THE WALLER MECHANISM OF SPIN-LATTICE RELAXATION

Result

Electron spins 1/2 with Larmor angular frequency ω, each with z neighbours at a distance r, are coupled by the magnetic dipole interaction, whose energy scale is

V = μ₀g²μ_B²/(4πr³).  (1)

Sound waves stretch and turn the bonds between the spins and so modulate this interaction. The resulting one-phonon transitions relax the Zeeman energy at the Waller rate

R_W = 1/T₁ = (51/8) z V²ω²kT/(πħ²ρv⁵),  (2)

where T is the lattice temperature and ρ the mass density. The speed v is a mean of the longitudinal and transverse sound speeds v_L and v_T:

1/v⁵ = (11/25)/v_L⁵ + (14/25)/v_T⁵.  (3)

The coefficient is the sum 51/8 = 3/8 + 6. The first term comes from flips of one spin by phonons of frequency ω, the second from joint flips of two spins by phonons of frequency 2ω. At fixed density and sound speeds the rate varies as r⁻⁶.

Modulation of the crystal field gives a second one-phonon rate, the Kronig-Van Vleck rate R_K. For the model ion of Problem 7,

R_W/R_K = (17/8) f z (V/V_eff)²,  (4)

where V_eff is the root mean square spin-flip matrix element per unit strain that the crystal field provides, and f lies between 14/15 and 1.

Premises and conventions

A. The crystal contains N spins 1/2 on equivalent sites, with an isotropic g factor. The field B points along the Z axis of a frame X, Y, Z. The Zeeman Hamiltonian is ħω Σ_i S_iZ, with ħω = gμ_B B.

B. Each spin has a dipolar coupling to its z nearest neighbours. There is no exchange or hyperfine coupling. The condition √z V ≪ ħω holds, and the static dipolar energy is left out of the transition energies.

C. The lattice is an isotropic elastic continuum with v_T < v_L, and the spins move with it. The wavelengths are long compared with the bonds, 2ωr/v_T ≪ 1. The phonons stay in thermal equilibrium at T, and one-phonon transitions are treated by Fermi's golden rule.

D. The spins share a spin temperature T_s. Both temperatures are high: 2ħω ≪ kT and 2ħω ≪ kT_s.

E. Rates are averaged over all orientations of the crystal relative to the field, and T₁ in (2) is the reciprocal of this mean rate.

Units are SI, k is Boltzmann's constant, and angular momenta are in units of ħ. The unit tensor is I. Two vectors written side by side, as in nn, form a dyadic product. Angle brackets denote averages over directions.

Problem 1. The rate of a one-phonon transition

A sound wave of branch p (one longitudinal, two transverse) travels along the unit vector s with unit polarisation vector e. Its displacement gradient is ∂u_b/∂x_a = ε s_a e_b, which defines the strain amplitude ε. Let it couple two spin levels, ħΩ apart, with the matrix element εM_p. Show that for ħΩ ≪ kT the upward and downward rates both tend to

w(Ω) = [Ω²kT/(2πħ²ρ)] Σ_p ⟨|M_p|²⟩/v_p⁵.  (5)

Show also that a two-level system with Ω = ω relaxes at the rate

1/T₁ = 3M²ω²kT/(πħ²ρv⁵)  (6)

if the three branches have the same speed v and the same mean square element M².

Solution. In a crystal of volume U, a mode of wave number q = Ω/v_p has the displacement operator

u(x) = √[ħ/(2ρUΩ)] e [b exp(iq s·x) + b† exp(−iq s·x)],

where b† and b create and annihilate a phonon. Differentiation with respect to x brings down a factor of modulus q. The squared matrix element of ε is therefore ε₀²(n̄ + 1) for emission and ε₀²n̄ for absorption, with

ε₀² = ħq²/(2ρUΩ) = ħΩ/(2ρUv_p²),  n̄ = 1/[exp(ħΩ/kT) − 1].

One branch has UΩ²/(2π²v_p³) modes per unit angular frequency. The golden rule multiplies this density by 2π/ħ² and by the squared matrix element, averaged over s. The volume cancels, and the downward and upward rates are

w↓ = Γ(n̄ + 1),  w↑ = Γn̄,  Γ = [Ω³/(2πħρ)] Σ_p ⟨|M_p|²⟩/v_p⁵.  (7)

For ħΩ ≪ kT both n̄ and n̄ + 1 tend to kT/(ħΩ), which gives (5).

In a two-level system the upper population P obeys dP/dt = w↑(1 − P) − w↓P. It approaches equilibrium at the rate w↑ + w↓ = Γ coth(ħΩ/2kT), which tends to 2w. With three equal terms in the sum, 2w is the rate (6).

Problem 2. From transition rates to T₁

The dipolar interaction acts on two spins at once, so (6) has to be generalised. Show that the Zeeman energy of N spins relaxes exponentially, at the rate

1/T₁ = (4/N) 2⁻ᴺ Σ w(Ω) (Ω/ω)².  (8)

The sum runs over the pairs of Zeeman eigenstates of the whole system, each pair counted once, and ħΩ is the energy difference within the pair.

Solution. Put β = 1/(kT) and β_s = 1/(kT_s). Each spin has the mean energy −(ħω/2) tanh(β_sħω/2), so under premise D the total is

E = −Nβ_s(ħω)²/4.

Take one pair of states with populations P_up and P_low. Premise D gives P_up = P_low exp(−β_sħΩ), and the Bose function satisfies n̄ + 1 = n̄ exp(βħΩ). By (7) the net downward flow of probability is

w↓P_up − w↑P_low = Γn̄ P_low {exp[(β − β_s)ħΩ] − 1}.

The braces are of first order in the small quantities of premise D. To this order they equal (β − β_s)ħΩ, the product Γn̄ equals w, and P_low takes its infinite-temperature value 2⁻ᴺ. Each downward transition removes the energy ħΩ from the spins, so

dE/dt = −(β − β_s) 2⁻ᴺ Σ w(Ω) (ħΩ)².

Inserting the expression for E gives dβ_s/dt = (β − β_s)/T₁ with the rate (8). Transitions with Ω = 0 carry no Zeeman energy and drop out.

For one spin, (8) returns 2w. Two spins have four pairs of states joined by a single flip, each with a rate w₁, and one pair joined by a double flip, with a rate w₂. For them (8) gives 1/T₁ = 2(w₁ + w₂).

Problem 3. The dipolar tensor of a deformed bond

Two spins joined by the vector rn, with n a unit vector, have the energy S₁·D·S₂, where D = V(I − 3nn). Let the bond vector change by the small vector rd, with g held fixed. Write d = d∥n + d⊥, with d⊥ perpendicular to n. Show that to first order

δD = V[d∥(9nn − 3I) − 3(n d⊥ + d⊥ n)],  (9)

and that the sum of the squares of its elements is

Q = Tr(δD²) = 18V²[|d|² + 2(n·d)²].  (10)

Solution. The length of the bond changes by r d∥. Since V varies as r⁻³, its relative change is −3 times that of the length, and this gives the first term of (9). The direction n changes by d⊥, so nn changes by n d⊥ + d⊥ n, and this gives the second term. Stretching and turning of the bond thus both modulate the coupling.

Choose the third axis along n and the first along d⊥. The diagonal elements of δD are then V d∥ multiplied by −3, −3 and 6, respectively. The elements 13 and 31 are both −3|d⊥|V, and the rest vanish. The tensor is symmetric and traceless, and

Q = V²(54d∥² + 18|d⊥|²).

With |d|² = d∥² + |d⊥|² and d∥ = n·d this is (10).

Problem 4. The average over the phonons

From here on δD and Q are taken per unit strain amplitude. Show that the averages of Q over the direction of propagation are

Q_L = (66/5)V²,  Q_T = (84/5)V²,  (11)

where Q_T is summed over the two transverse branches, and hence that

Σ_p ⟨Q_p⟩/v_p⁵ = 30V²/v⁵,  (12)

with the speed v of (3).

Solution. By premise C the relative displacement of the two spins is the displacement gradient applied to the bond vector, εr(s·n)e. Per unit amplitude, d = γe with γ = s·n. The bond length has cancelled from d, so the modulation has the same dependence on r as V itself. Equation (10) becomes

Q = 18V²γ²[1 + 2(n·e)²].

For uniformly distributed s the cosine γ is uniform between −1 and 1, so ⟨γ²⟩ = 1/3 and ⟨γ⁴⟩ = 1/5.

The longitudinal wave has e = s and (n·e)² = γ². Therefore

Q_L = 18V²(1/3 + 2/5) = (66/5)V².

The two transverse polarisations form an orthonormal basis together with s, so their values of (n·e)² add up to 1 − γ². Therefore

Q_T = 18V²⟨γ²(4 − 2γ²)⟩ = 18V²(4/3 − 2/5) = (84/5)V².

The two averages add up to 30V², of which they make up the fractions 11/25 and 14/25. These are the weights in (3), and (12) follows.

Problem 5. The terms that flip spins

Let S⁺ = S_X + iS_Y and S⁻ = S_X − iS_Y. Show that the part of S₁·δD·S₂ that raises the Zeeman energy is

a₁(S₁⁺S_2Z + S_1Z S₂⁺) + a₂S₁⁺S₂⁺,  (13)

with

a₁ = (δD_XZ − iδD_YZ)/2,  a₂ = (δD_XX − δD_YY − 2iδD_XY)/4.  (14)

Show that for any real, symmetric, traceless tensor δD the average over orientations gives

⟨|a₁|²⟩ = ⟨|a₂|²⟩ = Q/20.  (15)

Solution. Substitute S_X = (S⁺ + S⁻)/2 and S_Y = (S⁺ − S⁻)/(2i) for both spins. The elements XZ and YZ multiply one transverse and one longitudinal spin component, and their raising part is the term in a₁. The products S_1X S_2X, S_1Y S_2Y and S_1X S_2Y + S_1Y S_2X contain S₁⁺S₂⁺ with the coefficients 1/4, −1/4 and −i/2, which gives a₂.

The remaining terms are the Hermitian conjugate of (13) and multiples of S_1Z S_2Z, S₁⁺S₂⁻ and S₁⁻S₂⁺. These last three conserve the Zeeman energy and do not enter (8). The term in a₁ needs a phonon of frequency ω, and the term in a₂ one of frequency 2ω.

For the average, describe the tensor by the five real components

c₁ = √(3/2) δD_ZZ,  c₂ = √2 δD_XZ,  c₃ = √2 δD_YZ,
c₄ = (δD_XX − δD_YY)/√2,  c₅ = √2 δD_XY.

Because the trace vanishes, their squares add up to Q. Under rotations they transform by the irreducible representation of rank 2, with orthogonal matrices. By Schur's orthogonality relations each of them has the same mean square over all rotations, namely Q/5. From (14),

|a₁|² = (c₂² + c₃²)/8,  |a₂|² = (c₄² + c₅²)/8,

and both averages equal Q/20.

A rotation of the crystal turns n, s and e together and leaves Q unchanged. The average (15) can therefore be taken first, and that of Problem 4 afterwards.

Problem 6. The Waller rate

Combine Problems 1 to 5 to prove (2), and show that double flips contribute 16 times as much as single flips.

Solution. For one phonon mode, sum (13) over the bonds of the crystal. Each bond carries the phase factor exp(iq s·x) of its midpoint x. The result is F₁ + F₂, where F₁ contains Nz terms S_i⁺S_jZ, one for each ordered pair of neighbours, and F₂ contains Nz/2 terms S_i⁺S_j⁺, one for each bond.

Equations (5) and (8) call for the sum of |M|² over all pairs of states with a given Ω. For Ω = ω this sum is Tr(F₁F₁†), and for Ω = 2ω it is Tr(F₂F₂†).

The one-spin operators 1, S⁺, S⁻ and S_Z are mutually orthogonal under the trace. Two different terms of F₁, or of F₂, differ on at least one site, so their cross term has zero trace. The bonds thus contribute independently, and the phase factors drop out.

For one spin the mean of S⁺S⁻ over the two states is 1/2, and that of S_Z² is 1/4. A single-flip term then contributes |a₁|²/8 to the normalised trace, and a double-flip term contributes |a₂|²/4. With (15),

2⁻ᴺ⟨Tr(F₁F₁†)⟩ = Nz (1/8)(Q/20) = NzQ/160,
2⁻ᴺ⟨Tr(F₂F₂†)⟩ = (Nz/2)(1/4)(Q/20) = NzQ/160.  (16)

The two sums are equal, but they enter the rate with different weights. The transition rate (5) contains Ω², and (8) contains a further factor (Ω/ω)². A double flip therefore has the weight 2² × 2² = 16 relative to a single flip.

Insert (16) and (5) into (8), and sum over the branches with (12):

R_W = (4/N)(Nz/160)(1 + 16)(30V²/v⁵) ω²kT/(2πħ²ρ)
  = (3/8)(1 + 16) z V²ω²kT/(πħ²ρv⁵).

This is (2). It has the form of the two-level rate (6), with M² replaced by (17/8)zV².

Problem 7. The Kronig-Van Vleck rate of a model ion

An ion of spin 1/2 has an orbital singlet ground state |0⟩ and an orbital triplet |X⟩, |Y⟩, |Z⟩ at the energy Δ above it. The orbital angular momentum L has the elements ⟨0|L_b|0⟩ = 0 and ⟨a|L_b|0⟩ = iℓδ_ab, with ℓ real. The spin-orbit and Zeeman terms are λL·S + μ_B B·(L + g_e S), where g_e is the free-electron g factor, taken positive.

The ion has no dipolar partners. Its coupling to the lattice is defined as a term Ξη in the energy matrix of the triplet, where Ξ is an energy and η is the traceless symmetric part of the displacement gradient. For ħω ≪ Δ and to lowest order in λ/Δ, show that a strain changes the g tensor by

δg = Gη,  G = −(g − g_e)Ξ/Δ,  (17)

and that the spin relaxes at the rate

R_K = 3V_eff²ω²kT/(πħ²ρv_K⁵),  (18)

where

V_eff = |G|μ_B B/6,  1/v_K⁵ = (2/5)/v_L⁵ + (3/5)/v_T⁵.  (19)

Solution. The operator that connects the singlet to the triplet is L·A, with A = λS + μ_B B. Since ħω ≪ Δ, the orbital state follows the strain adiabatically. Second-order perturbation theory then adds to the spin Hamiltonian the term

−ℓ² A·K·A,  K = (ΔI + Ξη)⁻¹.

The tensor K is real and symmetric, and the components of a spin 1/2 satisfy S_aS_b + S_bS_a = δ_ab/2. The part proportional to λ² is therefore independent of the spin, so at zero field the strain causes no spin flips in this order. The part proportional to B² does not contain the spin either. The cross term is −2λℓ²μ_B B·K·S, and the g tensor is g_e I − 2λℓ²K.

To first order in the strain, K = I/Δ − Ξη/Δ². Hence g − g_e = −2λℓ²/Δ and δg = 2λℓ²Ξη/Δ², which is (17).

The perturbation μ_B B·δg·S has the spin-flip element μ_B B(δg_XZ − iδg_YZ)/2. This has the form of a₁ in (14), and δg is symmetric and traceless. By (15) its mean square is (Gμ_B B)² Tr(η²)/20.

Per unit amplitude, a longitudinal wave has η = ss − I/3 and Tr(η²) = 2/3. Each transverse wave has η = (se + es)/2 and Tr(η²) = 1/2. Thus

Σ_p ⟨|M_p|²⟩/v_p⁵ = [(Gμ_B B)²/20] [(2/3)/v_L⁵ + 1/v_T⁵] = 3V_eff²/v_K⁵.

The mean of ⟨|M_p|²⟩ over the three branches is (Gμ_B B)²/36 = V_eff², which is the meaning given to V_eff below (4). For a single spin the relaxation rate is 2w, and (5) gives (18).

Problem 8. Scaling and the ratio of the two rates

Compare the Waller rate, calculated at fixed g, with the rate of the isolated ion. Prove (4), and show that the Waller rate is the smaller of the two for ω > ω_c, where

ħω_c = (6gV/|G|) √(17fz/8).  (20)

Find how both rates depend on r, ω and T.

Solution. Divide (2) by (18). The factor ω²kT/(πħ²ρ) cancels, and what remains is (4) with f = (v_K/v)⁵. In terms of y = (v_T/v_L)⁵, equations (3) and (19) give

f = (11y + 14)/(10y + 15).

The derivative of f is 25/(10y + 15)², which is positive. As y goes from 0 to 1, f rises from 14/15 to 1.

By (1), V² varies as r⁻⁶. At fixed z, ρ and sound speeds, R_W is therefore proportional to r⁻⁶ω²T. If the lattice is instead expanded at fixed mass per spin and fixed sound speeds, ρ varies as r⁻³, and so does R_W.

By (19), V_eff = |G|ħω/(6g) is proportional to the frequency, so R_K is proportional to ω⁴T. It contains no distance between spins. The ratio R_W/R_K is independent of T and ρ and varies as r⁻⁶ω⁻². Inserting V_eff into (4) puts it in the form

R_W/R_K = (ω_c/ω)²,

with ω_c given by (20). The Waller rate is thus the smaller one when V_eff exceeds V√(17fz/8), which is the condition ω > ω_c.

Problem 9. A model of CuSO₄·5H₂O at X band

Represent CuSO₄·5H₂O by a model with one Cu²⁺ spin 1/2 per formula unit of mass m = 249.7 amu, subject to premises A to E. The following are assumed parameters of the model:

a simple cubic lattice, with z = 6 and spacing r = 0.6 nm;
an isotropic g factor, g = 2.2;
sound speeds v_L = 4000 m/s and v_T = 2000 m/s;
the crystal field of Problem 7, with Ξ/Δ = 10.

All results that follow belong to this model and are not measured properties of the salt. At the frequency ω/2π = 9.5 GHz and T = 4 K, show that the Waller mechanism gives T₁ = 13 s, and compare it with the Kronig-Van Vleck mechanism.

Solution. The resonance field is B = ħω/(gμ_B) = 0.309 T. With one formula unit in each cubic cell the density is ρ = m/r³ = 1920 kg/m³. Equation (1) gives V/h = 291 MHz, where h = 2πħ, and (3) gives v = 2240 m/s.

The three quantities that premises B, C and D take to be small are

√z V/(ħω) = 0.075,  2ωr/v_T = 0.036,  2ħω/(kT) = 0.23.

Each is below 1/4. The factors of (2) are

V/ħ = 1.83 × 10⁹ s⁻¹,  ω = 5.97 × 10¹⁰ s⁻¹,  kT/(πρv⁵) = 1.64 × 10⁻⁴³ s³.

Multiplying the squares of the first two by the third and by (51/8)z gives

R_W = 0.0747 s⁻¹,  T₁ = 13 s.

Single flips supply 0.00440 s⁻¹ of this rate, and double flips supply 0.0703 s⁻¹.

For the crystal-field mechanism, (17) gives |G| = 1.98. From (19), V_eff/h = 1.42 GHz and v_K = 2210 m/s. Equation (18) then yields R_K = 0.150 s⁻¹, which corresponds to a relaxation time of 6.7 s.

In (4) the squared ratio of the couplings is (V/V_eff)² = 0.0418. With f = 0.937, the factor that multiplies it is (17/8)fz = 11.9, so that

R_W/R_K = 0.50.

By (20) the two rates are equal at ω_c/2π = 6.7 GHz, which lies below the working frequency. The ratio varies as (Ξ/Δ)⁻², and at 9.5 GHz it would reach 1 for Ξ/Δ = 7.1. Doubling the spacing r would divide it by 2⁶, to 0.0078. With the assumed parameters, the Waller mechanism is the slower of the two at 9.5 GHz and 4 K, with T₁ = 13 s against 6.7 s.

The Waller rate R_W and the Kronig-Van Vleck rate R_K are compared in the figure as functions of frequency, at T = 4 K with r = 0.6 nm, Ξ/Δ = 10 and the other parameters of the model held fixed. On logarithmic axes they are straight lines of slopes 2 and 4, which cross at ω_c/2π = 6.7 GHz. The dipolar mechanism is the faster one below this frequency, and the crystal-field mechanism above it.

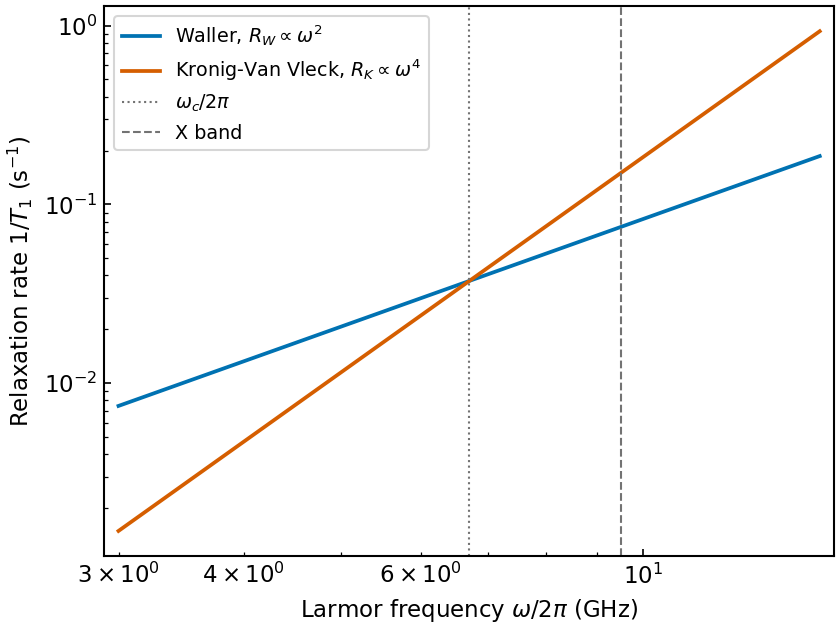

